\subsection*{Premises and notation}

The configurations $x$ form a finite set with at least two elements, on which the wave function $\Psi$ does not vanish. The sampled distribution is $\pi_x=|\Psi(x)|^2/\sum_y|\Psi(y)|^2$. A kernel $P(x,y)\ge 0$, with $\sum_yP(x,y)=1$, is the probability of a step from $x$ to $y$, and it acts on functions as $(Pg)(x)=\sum_yP(x,y)g(y)$. Each kernel compared below is irreducible, meaning that any configuration can be reached from any other, and reversible:
\begin{equation}\label{eq:db}
\pi_xP(x,y)=\pi_yP(y,x).
\end{equation}
Summing over $x$ gives $\sum_x\pi_xP(x,y)=\pi_y$, so $\pi$ is stationary.

An observable is a real function $f(x)$. With the inner product $\langle g,h\rangle=\sum_x\pi_xg(x)h(x)$, its fluctuating part is $u=f-\langle 1,f\rangle$ and its static variance is $\sigma^2=\langle u,u\rangle$. The chain $X_1,X_2,\dots$ starts with $X_1$ drawn from $\pi$, and a rejected move counts as a step. The asymptotic variance is defined by
\begin{equation}\label{eq:vdef}
v=\lim_{N\to\infty}N\,\mathrm{Var}\,\bar f_N,\qquad \bar f_N=\frac1N\sum_{m=1}^Nf(X_m).
\end{equation}

\subsection*{Problem 1. How far apart are the two acceptance rules?}

Moves are proposed with an irreducible stochastic matrix $T$, for which $T(x,y)>0$ implies $T(y,x)>0$. For $y\ne x$ and $T(x,y)>0$ set
\begin{equation}\label{eq:kernel}
P(x,y)=T(x,y)A(r),\qquad r=\frac{\pi_yT(y,x)}{\pi_xT(x,y)},
\end{equation}
with $0\le A\le1$. The other off-diagonal entries are zero, and the diagonal takes the remaining probability. Show that the Metropolis rule $A_M=\min(1,r)$ and the Barker rule $A_B=r/(1+r)$ give reversible, irreducible kernels, and bound their ratio.

\paragraph{Solution.} The reverse move has the ratio $1/r$. Inserting \eqref{eq:kernel} into \eqref{eq:db} and dividing by $\pi_xT(x,y)$ leaves
\begin{equation}\label{eq:rule}
A(r)=rA(1/r).
\end{equation}
Both rules pass, since $r\min(1,1/r)=\min(r,1)$ and $r\,(1/r)/(1+1/r)=r/(1+r)$. Both are positive for $r>0$, so their kernels inherit irreducibility from $T$.

Because $A(1/r)\le1$, any solution of \eqref{eq:rule} obeys $A(r)\le r$ as well as $A(r)\le1$. Hence $A\le A_M$: Metropolis is the largest admissible rule. Treating $r\le1$ and $r\ge1$ separately gives
\begin{equation}\label{eq:ratio}
\frac{A_B(r)}{A_M(r)}=\frac{\max(1,r)}{1+r},\qquad \frac12\le\frac{A_B}{A_M}<1,
\end{equation}
with the value $1/2$ at $r=1$.

\subsection*{Problem 2. Why does the diagonal drop out?}

Let $I$ be the identity. Express $\mathcal E_P(g)=\langle g,(I-P)g\rangle$ through the off-diagonal entries of $P$, and show that $I-P$ can be inverted on the functions of zero mean.

\paragraph{Solution.} Expand the square in $\sum_{x,y}\pi_xP(x,y)[g(x)\mp g(y)]^2$. The term in $g(x)^2$ gives $\langle g,g\rangle$ because the rows of $P$ sum to one. The term in $g(y)^2$ gives the same because $\pi$ is stationary. The cross term is $\mp2\langle g,Pg\rangle$. Therefore
\begin{equation}\label{eq:pm}
\langle g,(I\mp P)g\rangle=\frac12\sum_{x,y}\pi_xP(x,y)\,[g(x)\mp g(y)]^2\ge0 .
\end{equation}
With the upper sign the terms $x=y$ vanish, which leaves the Dirichlet form
\begin{equation}\label{eq:dir}
\mathcal E_P(g)=\frac12\sum_{x\ne y}\pi_xP(x,y)\,[g(x)-g(y)]^2 .
\end{equation}
It cannot decrease when off-diagonal entries grow at fixed $\pi$.

Equation \eqref{eq:db} says that $\langle g,Ph\rangle=\langle Pg,h\rangle$. By the spectral theorem $P$ has an orthonormal basis of real eigenfunctions, and \eqref{eq:pm} confines the eigenvalues to $[-1,1]$. If $Pg=g$, then $\mathcal E_P(g)=0$, so $g$ takes equal values at the two ends of each possible step. By irreducibility $g$ is constant. The remaining eigenfunctions $\phi_j$ are orthogonal to the constants, span the functions of zero mean and have eigenvalues $-1\le\lambda_j<1$. On their span $I-P$ is invertible, and $(I-P)^{-1}$ denotes this inverse from here on.

\subsection*{Problem 3. Does the limit exist when an eigenvalue is $-1$?}

Find $N\,\mathrm{Var}\,\bar f_N$ at finite $N$, and take the limit \eqref{eq:vdef}.

\paragraph{Solution.} Given $X_m=x$, the mean of $u(X_{m+k})$ is $(P^ku)(x)$. The covariance at lag $k$ is thus
\begin{equation}\label{eq:cov}
C_k=\langle u,P^ku\rangle=\sum_jw_j\lambda_j^k,\qquad w_j=\langle\phi_j,u\rangle^2,
\end{equation}
with $\sum_jw_j=C_0=\sigma^2$. Among $N$ samples there are $N-k$ pairs at lag $k\ge1$, and each enters the variance twice:
\begin{equation}
N\,\mathrm{Var}\,\bar f_N=C_0+\frac2N\sum_{k=1}^{N-1}(N-k)\,C_k .
\end{equation}
For $\lambda\ne1$, two geometric sums give
\begin{equation}
\sum_{k=1}^{N-1}(N-k)\lambda^k=\sum_{m=1}^{N-1}\sum_{k=1}^{m}\lambda^k
=\frac{\lambda}{1-\lambda}\left[N-\frac{1-\lambda^N}{1-\lambda}\right],
\end{equation}
and so
\begin{equation}\label{eq:finite}
N\,\mathrm{Var}\,\bar f_N=\sum_jw_j\left[\frac{1+\lambda_j}{1-\lambda_j}-\frac{2\lambda_j(1-\lambda_j^N)}{N(1-\lambda_j)^2}\right].
\end{equation}
Since $|1-\lambda_j^N|\le2$, the second term in the bracket tends to zero. This holds at $\lambda_j=-1$ too, where the series $\sum_k\lambda_j^k$ does not converge. Using $(1+\lambda)/(1-\lambda)=2/(1-\lambda)-1$, we obtain
\begin{equation}\label{eq:v}
v=\sum_jw_j\frac{1+\lambda_j}{1-\lambda_j}=2\langle u,(I-P)^{-1}u\rangle-\sigma^2 .
\end{equation}

\subsection*{Problem 4. How can the inverse be removed?}

Two kernels need not share eigenfunctions, so a comparison calls for a form of \eqref{eq:v} that refers to neither eigenfunctions nor an inverse. Prove that
\begin{equation}\label{eq:var}
\frac{v+\sigma^2}{2}=\max_g\,\bigl[\,2\langle u,g\rangle-\mathcal E_P(g)\,\bigr],
\end{equation}
where $g$ runs over all real functions.

\paragraph{Solution.} Put $h=(I-P)^{-1}u$. As $I-P$ is self-adjoint and $(I-P)h=u$,
\begin{equation}
\mathcal E_P(g-h)=\mathcal E_P(g)-2\langle u,g\rangle+\langle u,h\rangle .
\end{equation}
The bracket in \eqref{eq:var} therefore equals $\langle u,h\rangle-\mathcal E_P(g-h)$. By \eqref{eq:dir} the subtracted term is nonnegative, and it vanishes at $g=h$. The maximum is $\langle u,h\rangle$, which is $(v+\sigma^2)/2$ by \eqref{eq:v}. Reversibility is what merges the two cross terms into $2\langle u,g\rangle$.

\subsection*{Problem 5. Peskun ordering, with a constant to spare}

Let $P_1$ and $P_2$ be irreducible and reversible for the same $\pi$. Suppose that $P_1(x,y)\ge c\,P_2(x,y)$ for all $x\ne y$, with some $c>0$. Compare the asymptotic variances $v_1$ and $v_2$ of one observable.

\paragraph{Solution.} The common $\pi$ makes $u$, $\sigma^2$ and the inner product the same for both chains. Equation \eqref{eq:dir} gives $\mathcal E_{P_1}(g)\ge c\,\mathcal E_{P_2}(g)$ term by term. Since the form is quadratic in $g$,
\begin{equation}
2\langle u,g\rangle-\mathcal E_{P_1}(g)\le2\langle u,g\rangle-c\,\mathcal E_{P_2}(g)
=\frac1c\bigl[\,2\langle u,cg\rangle-\mathcal E_{P_2}(cg)\,\bigr].
\end{equation}
When $g$ runs over all real functions, so does $cg$. Maximising both sides with \eqref{eq:var} yields
\begin{equation}\label{eq:gen}
v_1+\sigma^2\le\frac{v_2+\sigma^2}{c}.
\end{equation}
The case $c=1$ is Peskun's theorem:
\begin{equation}\label{eq:peskun}
P_1(x,y)\ge P_2(x,y)\ \text{for all}\ x\ne y\quad\Longrightarrow\quad v_1\le v_2 .
\end{equation}
No property of $f$ was used, so the ordering holds for every observable.

\subsection*{Problem 6. Where does the extra $\sigma^2$ come from?}

Build the Metropolis kernel $P_M$ and the Barker kernel $P_B$ from the same proposal $T$. Bound $v_B$ from both sides in terms of $v_M$.

\paragraph{Solution.} The factor $T(x,y)$ is common to both kernels, so \eqref{eq:ratio} gives $P_M\ge P_B\ge\frac12P_M$ off the diagonal. The first inequality and \eqref{eq:peskun} give $v_M\le v_B$. The second is the premise of \eqref{eq:gen} with $P_1=P_B$, $P_2=P_M$ and $c=1/2$, whence $v_B+\sigma^2\le2(v_M+\sigma^2)$. Together,
\begin{equation}\label{eq:sandwich}
v_M\le v_B\le2v_M+\sigma^2 .
\end{equation}
The upper bound is itself an asymptotic variance. The kernel $(I+P_M)/2$, which idles with probability $1/2$ and otherwise makes a Metropolis step, halves $I-P_M$. By \eqref{eq:v} it doubles $v_M+\sigma^2$, so its asymptotic variance is $2v_M+\sigma^2$. The extra term arises because the quantity that scales inversely with the off-diagonal entries is $v+\sigma^2$.

The bounds can be tightened for a given proposal. Let $c_-$ and $c_+$ be the least and greatest values of $\max(1,r)/(1+r)$ over the moves $x\ne y$ that $T$ allows. Then $c_-P_M\le P_B\le c_+P_M$ off the diagonal, and two uses of \eqref{eq:gen} give
\begin{equation}\label{eq:tight}
\frac{v_M+\sigma^2}{c_+}\le v_B+\sigma^2\le\frac{v_M+\sigma^2}{c_-}.
\end{equation}
There are finitely many moves, so $c_+<1$, and $v_M<v_B$ whenever $\sigma^2>0$. Moreover, $A\le A_M$ and \eqref{eq:peskun} show that no rule obeying \eqref{eq:rule}, with the same $T$ and an irreducible kernel, has a smaller asymptotic variance than Metropolis.

\subsection*{Problem 7. An adsorption site with two states}

Model a site on a metal surface by two states of one adsorbate: it sits in a single off-site state, leaving the site empty ($n=0$), or it occupies the site ($n=1$). In this basis take
\begin{equation}
H=\begin{pmatrix}0&-t\\-t&\varepsilon\end{pmatrix},
\end{equation}
where the site energy $\varepsilon\le0$ and the tunnelling element $t>0$ are assumed parameters of the model. Let $\Psi$ be the ground state. From either state, propose the other with probability $q$, where $0<q\le1$, and otherwise stay. Find $v_M$ and $v_B$ for the occupancy $f=n$, and decide whether the constants in \eqref{eq:sandwich} can be improved.

\paragraph{Solution.} With $\Omega=\sqrt{\varepsilon^2+4t^2}$, the lower eigenvalue is $E_0=(\varepsilon-\Omega)/2$. The first row of $H\Psi=E_0\Psi$ gives $\Psi(1)/\Psi(0)=(\Omega-\varepsilon)/(2t)$, whose square is $(\Omega-\varepsilon)/(\Omega+\varepsilon)$. The mean occupancy and the static variance are then
\begin{equation}\label{eq:p}
p=\pi_1=\frac12\left(1-\frac{\varepsilon}{\Omega}\right),\qquad\sigma^2=p(1-p),
\end{equation}
with $1/2\le p<1$.

Write $a=P(0,1)$ and $b=P(1,0)$. The trace of $P$ is $2-a-b$ and one eigenvalue is $1$, so the other is $\lambda=1-a-b$. It carries the whole weight $\sigma^2$, and \eqref{eq:v} becomes
\begin{equation}
v=\sigma^2\left(\frac{2}{a+b}-1\right).
\end{equation}
Filling the site has $r=p/(1-p)\ge1$, and emptying it has the reciprocal ratio. Metropolis gives $a=q$ and $b=q(1-p)/p$, so $\lambda_M=1-q/p$. Barker gives $a=qp$ and $b=q(1-p)$, so $\lambda_B=1-q$. Hence
\begin{equation}\label{eq:two}
v_M=\sigma^2\left(\frac{2p}{q}-1\right),\qquad v_B=\sigma^2\left(\frac2q-1\right).
\end{equation}
The two margins in \eqref{eq:sandwich} are
\begin{equation}
v_B-v_M=\frac{2\sigma^2(1-p)}{q},\qquad 2v_M+\sigma^2-v_B=\frac{2\sigma^2(2p-1)}{q},
\end{equation}
and both are nonnegative. Here $c_-=c_+=p$, so \eqref{eq:tight} collapses to $v_B+\sigma^2=(v_M+\sigma^2)/p$, in agreement with \eqref{eq:two}.

As $p\to1$, the ratio $v_B/v_M=(2-q)/(2p-q)$ tends to $1$, so the lower bound admits no larger constant factor. At $\varepsilon=0$, where $p=1/2$, the upper bound is an equality for each $q$. Suppose now that $v_B\le\alpha v_M+\beta\sigma^2$ held for all chains with fixed $\alpha$ and $\beta$. At $p=1/2$ and $q=1$ the Metropolis chain alternates between empty and occupied, so $v_M=0$ while $v_B=\sigma^2$; this forces $\beta\ge1$. At $p=1/2$ and $q\to0$ we have $v_B/v_M\to2$ and $\sigma^2/v_M\to0$; this forces $\alpha\ge2$. Neither constant can be lowered.

\subsection*{Problem 8. Error bars on the occupancy}

Assume $\varepsilon=-30$ meV and $t=20$ meV. Evaluate \eqref{eq:sandwich} for $q=1$ and $q=0.5$. For $q=1$, compare the covariances at lags $1$ and $2$, and find the standard error of the mean occupancy after $N=100$ steps.

\paragraph{Solution.} The level splitting of the model is $\Omega=50$ meV, and \eqref{eq:p} gives $p=0.800$ and $\sigma^2=0.160$. From \eqref{eq:two}:

\begin{center}
\begin{tabular}{ccccc}
$q$ & $v_M$ & $v_B$ & $2v_M+\sigma^2$ & $v_B/v_M$\\
\hline
1 & 0.0960 & 0.160 & 0.352 & 1.67\\
0.5 & 0.352 & 0.480 & 0.864 & 1.36
\end{tabular}
\end{center}

Both rows obey \eqref{eq:sandwich}. For either rule the larger $q$ has the smaller variance, as \eqref{eq:peskun} requires, since both off-diagonal entries are proportional to $q$.

Where between its two bounds does the Barker variance lie as the site energy changes? The figure shows $v_M$, $v_B$ and $2v_M+\sigma^2$, each divided by $\sigma^2$, against $\varepsilon$ at $t=20$ meV and $q=1$, with the table's $\varepsilon=-30$ meV marked. The Barker variance stays at $\sigma^2$: it meets the upper bound at $\varepsilon=0$, where $v_M$ vanishes, and the lower bound $v_M$ rises toward it as the site deepens and $p\to1$.

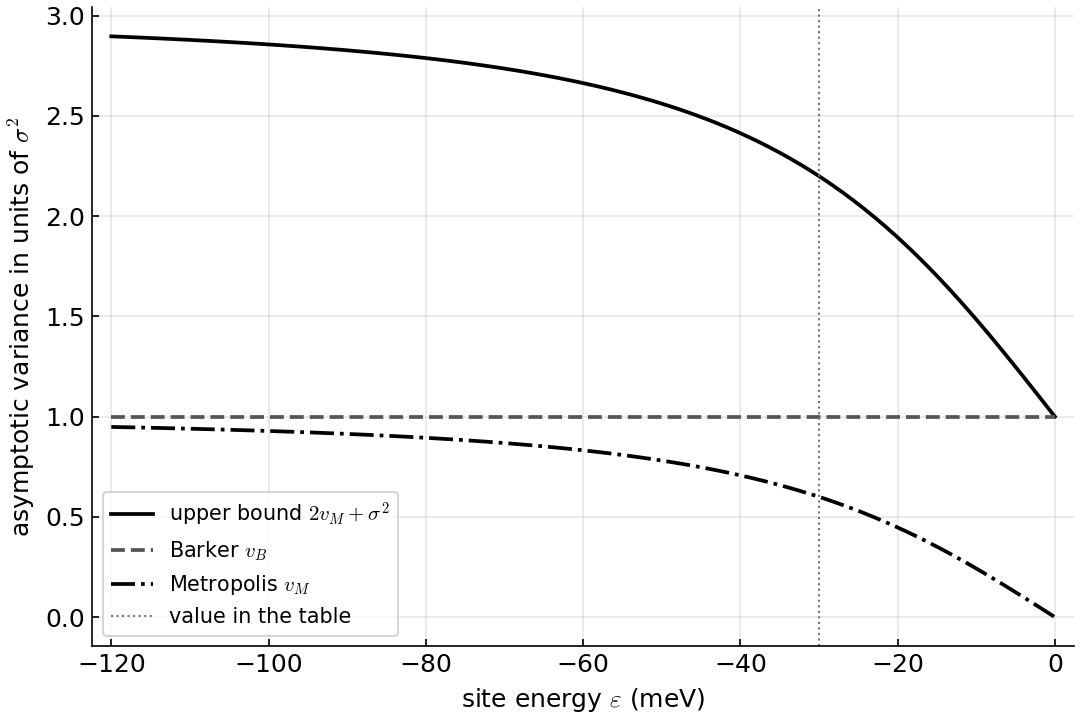

At $q=1$ each row of the Barker kernel equals $(1-p,\,p)$. Its samples are independent, and $C_k=0$ for $k\ge1$. The Metropolis chain has $\lambda_M=-0.250$, so \eqref{eq:cov} gives $C_1=-0.0400$ and $C_2=0.0100$. At lag $2$ the Metropolis covariance is the larger one: Peskun's theorem orders the asymptotic variances without ordering the covariances lag by lag.

Equation \eqref{eq:finite} gives the standard error $(\mathrm{Var}\,\bar f_N)^{1/2}$ after $100$ steps as 0.0311 for Metropolis and 0.0400 for Barker. In the limit of long runs, \eqref{eq:vdef} makes the number of steps needed for a prescribed standard error proportional to $v$. To fix the occupancy of this model site equally well at $q=1$, the Barker chain then needs 1.67 times as many steps as the Metropolis chain.